# Coating Strain and Dislocation Energy

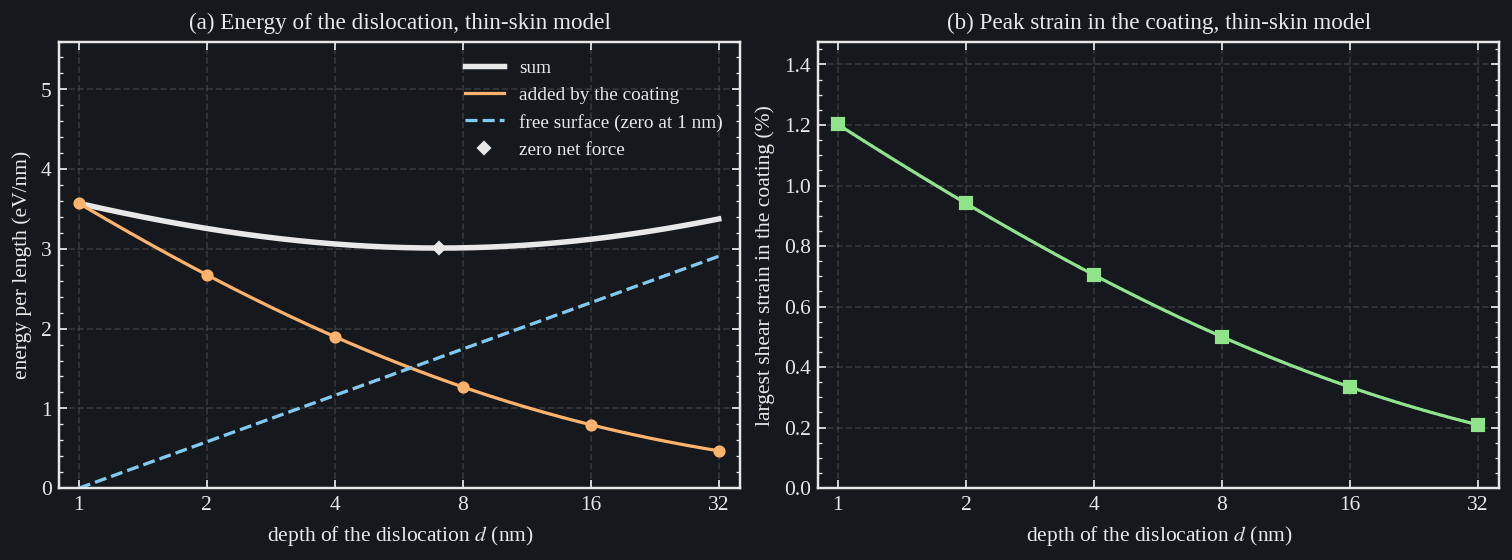

A straight screw dislocation lies at depth $d$ in magnesium, below a 2 nm titanium nitride coating. The curves come from linear elasticity with rough typical inputs. The coating is treated as a thin, intact, bonded skin, unstrained while the dislocation is far below; at the shallowest depths drawn, this thin-skin picture is only formal.

Carry the height of any orange marker from 1 to 16 nm in (a) straight across to (b). It meets the green curve at a marker too, one doubling of depth further right. The axes are scaled to show this relation:

$$W_c(d)=\tfrac12\,\mu_s b\,\varepsilon(2d).$$

Here $W_c$ is the energy per length added by the coating, $\varepsilon$ its peak shear strain, $\mu_s=380$ N/m its modulus times thickness, and $b=0.32$ nm the Burgers vector.

The doubling is a path length. The strain depends on the dislocation's field after one crossing to the surface; the energy depends on the field reflected back to the dislocation, after two.

The prefactor is 3.8 eV/nm per percent of strain. Read the strain at 8 nm, multiply, and compare with the orange marker at 4 nm. Within this model, a strain gauge in the coating thus gives the energy the coating would add at half the dislocation's present depth.